\section*{Second moment and high-frequency self-energy of the Hubbard model}

Two commutators with the Hamiltonian fix the mean and the variance of the one-particle spectrum, and with them the first two terms of the self-energy at high frequency. The problems below derive these terms, check them on two solvable cases, and apply them to a model of a polyacetylene chain.

\subsection*{Conventions}

The model has $L$ sites, a real symmetric hopping matrix $h$ and the interaction $U$:
\begin{equation}
H=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}.
\label{H}
\end{equation}
We set $\hbar=1$, so $\omega$ is an energy. No chemical potential is subtracted from $H$. The number of sites is finite. The state $|0\rangle$ is a normalised eigenstate of $H$ with energy $E_0$ and fixed numbers of up and down electrons; at zero temperature it is the ground state. Brackets $\langle\dots\rangle$ are expectation values in $|0\rangle$. The spin $\sigma$ of the added or removed electron is fixed and often suppressed, and $\bar\sigma$ is the opposite spin.

With $|m\rangle$ running over the eigenstates of $H$, the spectral matrix is
\begin{equation}
\begin{aligned}
A_{ij}(\omega)={}&\sum_m\langle0|c_i|m\rangle\langle m|c_j^\dagger|0\rangle\,\delta(\omega-E_m+E_0)\\
&+\sum_m\langle0|c_j^\dagger|m\rangle\langle m|c_i|0\rangle\,\delta(\omega-E_0+E_m).
\end{aligned}
\label{A}
\end{equation}
The first sum describes addition, the second removal. The Green's function of complex frequency and the self-energy are the matrices
\begin{equation}
G(z)=\int\frac{A(\omega)}{z-\omega}\,d\omega,\qquad \Sigma(z)=z-h-G(z)^{-1}.
\label{G}
\end{equation}
The time-ordered function has the same poles and residues. Its addition poles are shifted by $-i0$ and its removal poles by $+i0$. At a real frequency whose modulus exceeds that of every pole these shifts drop out, and the time-ordered function equals $G(\omega)$. The expansions below therefore hold for both.

\subsection*{Problem 1: moments from commutators}

Define $M_p=\int\omega^pA(\omega)\,d\omega$ and $\mathcal L X=[X,H]$. Show that
\begin{equation}
\begin{aligned}
(M_0)_{ij}&=\delta_{ij},\\
(M_1)_{ij}&=\langle\{\mathcal L c_i,c_j^\dagger\}\rangle,\\
(M_2)_{ij}&=\langle\{\mathcal L c_i,(\mathcal L c_j)^\dagger\}\rangle .
\end{aligned}
\label{mom}
\end{equation}

\textbf{Solution.} The integral over \eqref{A} replaces each delta function by a power of its pole energy. For $p=0$ the completeness of the states $|m\rangle$ gives $\langle c_ic_j^\dagger+c_j^\dagger c_i\rangle=\delta_{ij}$.

For $p=1$ each term carries one factor of the pole energy. The commutator supplies this factor in both sums:
\begin{equation}
\begin{aligned}
\langle0|[c_i,H]|m\rangle&=(E_m-E_0)\langle0|c_i|m\rangle,\\
\langle m|[c_i,H]|0\rangle&=(E_0-E_m)\langle m|c_i|0\rangle .
\end{aligned}
\end{equation}
Completeness then gives the second line of \eqref{mom}.

For $p=2$ the second factor is placed on the other operator. Since $(\mathcal L c_j)^\dagger=[H,c_j^\dagger]$,
\begin{equation}
\begin{aligned}
\langle m|[H,c_j^\dagger]|0\rangle&=(E_m-E_0)\langle m|c_j^\dagger|0\rangle,\\
\langle0|[H,c_j^\dagger]|m\rangle&=(E_0-E_m)\langle0|c_j^\dagger|m\rangle .
\end{aligned}
\end{equation}
These are again the pole energies of addition and removal, which proves the third line. A single commutator with $H$ thus suffices for the second moment.

\subsection*{Problem 2: the commutator}

Calculate $\mathcal L c_{i\sigma}$ for the Hamiltonian \eqref{H}.

\textbf{Solution.} The canonical anticommutators give $[c_{i\sigma},c^\dagger_{l\sigma'}c_{m\sigma'}]=\delta_{il}\delta_{\sigma\sigma'}c_{m\sigma}$. The hopping term therefore contributes $\sum_m h_{im}c_{m\sigma}$.

In the interaction, the term of site $i$ alone fails to commute with $c_{i\sigma}$. There $[c_{i\sigma},n_{i\sigma}]=c_{i\sigma}$, and $n_{i\bar\sigma}$ commutes with $c_{i\sigma}$. Hence
\begin{equation}
\mathcal L c_{i\sigma}=\sum_m h_{im}c_{m\sigma}+U\,n_{i\bar\sigma}c_{i\sigma}.
\label{eom}
\end{equation}
The second term removes an electron with an amplitude that depends on whether the site holds an electron of opposite spin.

\subsection*{Problem 3: the first two moments in the site basis}

Let $n_i=\langle n_{i\bar\sigma}\rangle$. Find $M_1$, $M_2$ and $M_2-M_1^2$ for an arbitrary real symmetric $h$.

\textbf{Solution.} Insert \eqref{eom} into \eqref{mom}. For the first moment, $\{n_{i\bar\sigma}c_i,c_j^\dagger\}=n_{i\bar\sigma}\delta_{ij}$, so
\begin{equation}
(M_1)_{ij}=h_{ij}+U n_i\,\delta_{ij}.
\label{m1}
\end{equation}

The second moment has four parts. The two hopping terms give $\sum_m h_{im}h_{jm}=(h^2)_{ij}$. The two mixed terms give
\begin{equation}
\begin{aligned}
\Big\{\sum_m h_{im}c_m,\;U n_{j\bar\sigma}c_j^\dagger\Big\}&=U h_{ij}\,n_{j\bar\sigma},\\
\Big\{U n_{i\bar\sigma}c_i,\;\sum_m h_{jm}c_m^\dagger\Big\}&=U h_{ij}\,n_{i\bar\sigma}.
\end{aligned}
\end{equation}
The two interaction terms give $U^2n_{i\bar\sigma}n_{j\bar\sigma}\delta_{ij}=U^2n_{i\bar\sigma}\delta_{ij}$, because a fermion number operator obeys $n_{i\bar\sigma}^2=n_{i\bar\sigma}$. In total
\begin{equation}
(M_2)_{ij}=(h^2)_{ij}+U(n_i+n_j)h_{ij}+U^2n_i\,\delta_{ij}.
\label{m2}
\end{equation}

The square of \eqref{m1} has the same first two terms, but its last term is $U^2n_i^2\delta_{ij}$. The difference is
\begin{equation}
(M_2-M_1^2)_{ij}=U^2n_i(1-n_i)\,\delta_{ij}.
\label{var}
\end{equation}
It is diagonal in the sites, and the hopping enters it through the occupations alone. No decoupling of $n_{i\bar\sigma}$ from the other operators was made. The factor $n_i(1-n_i)$ is the variance of a number that takes the values 0 and 1 with mean $n_i$.

\subsection*{Problem 4: moments of a band state}

Let $n_i=n$ on all sites, and let $v$ be a normalised eigenvector of $h$ with $hv=\varepsilon v$. Find the mean and the variance of $A_v(\omega)=v^\dagger A(\omega)v$. Specialise to a uniform ring with nearest-neighbour hopping $-t$.

\textbf{Solution.} For uniform $n$ the matrices \eqref{m1} and \eqref{m2} become polynomials in $h$: $M_1=h+Un$ and $M_2=h^2+2Un\,h+U^2n$. Between $v^\dagger$ and $v$ each $h$ turns into $\varepsilon$:
\begin{equation}
M_1(v)=\varepsilon+Un,\qquad M_2(v)=\varepsilon^2+2\varepsilon Un+U^2n .
\label{mk}
\end{equation}
The function $A_v$ is non-negative and has unit area, so it is a probability density in $\omega$. Its variance is
\begin{equation}
s^2=M_2(v)-M_1(v)^2=U^2n(1-n).
\label{s2}
\end{equation}

On a uniform ring with site spacing $a$ the eigenvectors are plane waves $v_j=e^{ikja}/\sqrt L$, with
\begin{equation}
\varepsilon_k=-2t\cos ka .
\label{ek}
\end{equation}
The mean of $A(k,\omega)$ follows the band, shifted by $Un$. The variance is the same for every $k$. What may change with $k$ at fixed variance is the shape of the spectrum, which the third and higher moments describe.

\subsection*{Problem 5: the self-energy at high frequency}

(a) Expand $\Sigma(z)$ up to order $1/z$ for uniform $n$. (b) Check the result at $h=0$, where all moments can be summed.

\textbf{Solution.} (a) A finite system has finitely many poles. For $|z|$ larger than the modulus of every pole, \eqref{G} can be expanded in a geometric series:
\begin{equation}
G(z)=\frac1z+\frac{M_1}{z^2}+\frac{M_2}{z^3}+O(z^{-4}).
\end{equation}
Take out $1/z$ and invert the remaining series, keeping the order of the matrices:
\begin{equation}
G(z)^{-1}=z-M_1-\frac{M_2-M_1^2}{z}+O(z^{-2}).
\end{equation}
With $\Sigma=z-h-G^{-1}$ and the moments of Problem 3,
\begin{equation}
\Sigma(z)=Un+\frac{U^2n(1-n)}{z}+O(z^{-2}).
\label{sig}
\end{equation}
Both terms are multiples of the unit matrix, so they are the same for every $k$. The constant is the Hartree shift. If it is kept alone, $G$ has a single pole at $\varepsilon_k+Un$ for each $k$, and the variance is zero. The coefficient of $1/z$ thus carries the full variance \eqref{s2}.

Measuring frequencies from a chemical potential $\mu$ replaces $z$ by $z+\mu$. Since $1/(z+\mu)=1/z+O(z^{-2})$, the two terms in \eqref{sig} keep their form.

(b) At $h=0$ the commutator \eqref{eom} is $U n_{i\bar\sigma}c_i$. Repeating it gives $\mathcal L^pc_i=U^pn_{i\bar\sigma}c_i$, so $M_p=U^pn$ for $p\ge1$, while $M_0=1$. These are the moments of weight $1-n$ at $\omega=0$ and weight $n$ at $\omega=U$. Therefore
\begin{equation}
G(z)=\frac{1-n}{z}+\frac{n}{z-U},\qquad
\Sigma(z)=Un+\frac{U^2n(1-n)}{z-U(1-n)} .
\label{atom}
\end{equation}
The expansion of \eqref{atom} in $1/z$ begins with the two terms of \eqref{sig}.

\subsection*{Problem 6: check on two sites}

Take two sites joined by one bond, $h_{12}=h_{21}=-t$ with $t>0$, two electrons and $U>0$. Find $\Sigma$ for the bonding orbital $b$ and the antibonding orbital $d$ in closed form, and compare with \eqref{sig}.

\textbf{Solution.} The orbital energies are $-t$ for $b$ and $+t$ for $d$. The ground state is a mixture of $b^\dagger_\uparrow b^\dagger_\downarrow|\mathrm{vac}\rangle$ and $d^\dagger_\uparrow d^\dagger_\downarrow|\mathrm{vac}\rangle$. In this basis
\begin{equation}
H=\begin{pmatrix}-2t+U/2&U/2\\U/2&2t+U/2\end{pmatrix},\qquad
E_0=\frac U2-r,\quad r=\sqrt{4t^2+\frac{U^2}{4}} .
\end{equation}
The squared amplitudes of the two configurations are $\tfrac12(1+2t/r)$ and $\tfrac12(1-2t/r)$.

Removing $b_\uparrow$ acts on the first configuration and leaves one bonding electron of energy $-t$. The pole lies at $E_0+t$. Adding $b_\uparrow$ acts on the second configuration and gives three electrons. Their orbital energy is $t$ and their interaction energy is $U$, because both sites hold an up electron and there is one down electron. The pole lies at $U+t-E_0$. Hence
\begin{equation}
G_b(z)=\frac{\tfrac12(1+2t/r)}{z-U/2-t+r}+\frac{\tfrac12(1-2t/r)}{z-U/2-t-r}.
\end{equation}
Put $y=z-U/2-t$. The sum of the two fractions is $(y-2t)/(y^2-r^2)$, so
\begin{equation}
G_b^{-1}=\frac{y^2-r^2}{y-2t}=y+2t-\frac{r^2-4t^2}{y-2t}.
\end{equation}
With $r^2-4t^2=U^2/4$ and $\Sigma_b=z+t-G_b^{-1}$,
\begin{equation}
\Sigma_b(z)=\frac U2+\frac{U^2/4}{z-U/2-3t},\qquad
\Sigma_d(z)=\frac U2+\frac{U^2/4}{z-U/2+3t}.
\label{dimer}
\end{equation}
The second formula follows from the first because a change of sign of the orbital on site 2 exchanges $b$ with $d$ and $t$ with $-t$.

Here $n=\tfrac12$, and \eqref{sig} predicts the constant $U/2$ and the coefficient $U^2/4$ for both orbitals, as found. At the next order the coefficients are $\tfrac{U^2}{4}\left(\tfrac U2\pm3t\right)$, with the upper sign for $b$. In this system the self-energy begins to distinguish the orbitals at order $1/z^2$.

Towards high imaginary frequency the curves of both orbitals merge with the common leading term, while towards low frequency they fall below it and separate. The figure shows $-\mathrm{Im}\,\Sigma(i\xi)$ from \eqref{dimer}, divided by $U$, against $\xi/U$ at an assumed fixed ratio $t/U=0.400$, together with the $1/z$ term of \eqref{sig}.

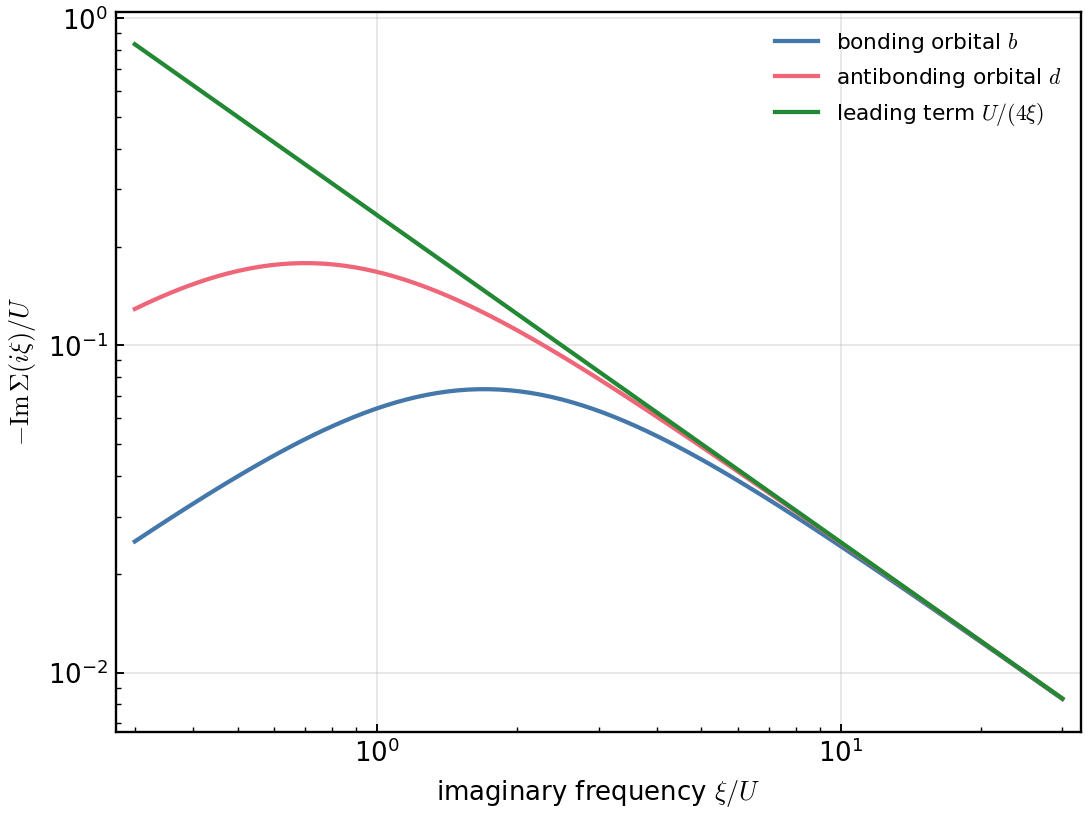

\subsection*{Problem 7: a bound on the occupation of band states}

Consider a ring with an even number $L\ge4$ of sites, $L$ electrons, $U>0$, and nonzero real hopping between neighbours. Let $E(N)$ be the lowest energy with $N$ electrons, and assume a non-negative charge gap, $E(L+1)+E(L-1)\ge2E(L)$. Let $|0\rangle$ be a ground state with $L$ electrons, so that $E_0=E(L)$, and let $n_i=\tfrac12$. Show that a band state $v$ with $\varepsilon<0$ has an occupation per spin
\begin{equation}
n_v\ \ge\ \frac{\varepsilon^2}{\varepsilon^2+U^2/4}.
\label{bound}
\end{equation}

\textbf{Solution.} First locate the poles. The particle-hole transformation $c_{j\sigma}\to(-1)^jc^\dagger_{j\sigma}$ leaves the hopping between neighbours unchanged. It turns $\sum_i n_{i\uparrow}n_{i\downarrow}$ into $L-N+\sum_i n_{i\uparrow}n_{i\downarrow}$. Comparing the sectors with $L-1$ and $L+1$ electrons gives $E(L+1)=E(L-1)+U$. Together with the charge gap condition this means
\begin{equation}
E(L+1)-E(L)\ \ge\ \frac U2\ \ge\ E(L)-E(L-1).
\end{equation}
All addition poles therefore lie at or above $U/2$, and all removal poles at or below it.

Let $x=\omega-U/2$. By \eqref{mk} and \eqref{s2} with $n=\tfrac12$, the density $A_v$ has mean $\varepsilon$ in $x$ and variance $s^2=U^2/4$. The area of its addition part is $1-n_v$. For any $q>0$ the function $(x+q)^2/q^2$ is at least 1 for $x\ge0$ and non-negative elsewhere, so
\begin{equation}
1-n_v\ \le\ \frac{\langle(x+q)^2\rangle_{A_v}}{q^2}=\frac{(q-|\varepsilon|)^2+s^2}{q^2}.
\end{equation}
The right-hand side is smallest at $q=|\varepsilon|+s^2/|\varepsilon|$, where it equals $s^2/(\varepsilon^2+s^2)$. Subtracting this from 1 gives \eqref{bound}. The second moment thus limits how strongly the interaction can empty a band state.

\subsection*{Problem 8: a polyacetylene chain}

Model the $\pi$ electrons of a polyacetylene chain by a Hubbard ring with one orbital per carbon atom, one electron per orbital, and $t=2.4$~eV. The interaction is an assumed parameter, $U=6$~eV. The number of sites is a multiple of 8 and of 3, so that the wave numbers below are allowed. In parts (a) to (c) the state $|0\rangle$ is the ground state.

(a) Find the moments of $A(k,\omega)$ and the leading terms of $\Sigma$. (b) Bound the occupations, with the charge gap condition of Problem 7 as a premise. (c) Let the hopping alternate between $t+\delta$ and $t-\delta$ along the chain, with an assumed $\delta=0.3$~eV. (d) Remove 0.1 electrons per carbon atom, and take a state with uniform and spin-balanced occupation.

\textbf{Solution.} (a) The ring is bipartite with equal sublattices. Lieb's theorem for the half-filled repulsive Hubbard model then gives a unique ground state of spin zero. Uniqueness makes the occupation invariant under translations and spin reversal, so $n=\tfrac12$. The standard deviation of the spectrum follows from \eqref{s2}:
\begin{equation}
s=\frac U2=3\ \text{eV}\quad\text{for every }k .
\end{equation}
The self-energy \eqref{sig} begins with the constant $U/2=3$~eV and a $1/z$ term with coefficient $U^2/4=9$~eV$^2$. At the imaginary frequency $z=i\xi$ with $\xi=60$~eV, this second term is $-i\,U^2/(4\xi)$, with modulus 0.150~eV.

Equations \eqref{ek}, \eqref{mk} and \eqref{bound} give the following values. Energies are in eV and $M_2$ is in eV$^2$.

\begin{center}
\begin{tabular}{ccccc}
$ka$ & $\varepsilon_k$ & $M_1$ & $M_2$ & lower bound on $n_k$\\
\hline
$0$ & −4.80 & −1.80 & 12.2 & 0.719\\
$\pi/4$ & −3.39 & −0.394 & 9.16 & 0.561\\
$\pi/3$ & −2.40 & 0.600 & 9.36 & 0.390
\end{tabular}
\end{center}

(b) The last column holds per spin. In this model the state at the bottom of the band is at least 71.9\% filled. The bound weakens as $|\varepsilon_k|$ falls, and it becomes $n_k\ge0$ in the limit $\varepsilon_k\to0$.

(c) Lieb's theorem still applies, since the alternating ring is connected and bipartite. Translations by $2a$ and the reflection about a bond centre, which exchanges the sublattices, again give $n=\tfrac12$ on every site. The two bands are
\begin{equation}
\varepsilon=\pm2\sqrt{t^2\cos^2ka+\delta^2\sin^2ka}.
\label{alt}
\end{equation}
Problem 4 holds for every eigenvector of $h$, so $s$ and the coefficient of $1/z$ keep the values of part (a). The means move with the bands. At $ka=\pi/3$ the lower band lies at −2.46~eV, and the bound on its occupation rises from 0.390 to 0.401.

(d) The occupation per spin is now $n=0.450$. The constant $Un$ changes by −0.300~eV relative to part (a). The standard deviation becomes $U\sqrt{n(1-n)}=2.985$~eV. For a fraction $x$ of removed electrons $n=(1-x)/2$, and
\begin{equation}
U^2n(1-n)=\frac{U^2}{4}\,(1-x^2).
\end{equation}
The first moment thus responds to doping at first order in $x$, and the variance at second order.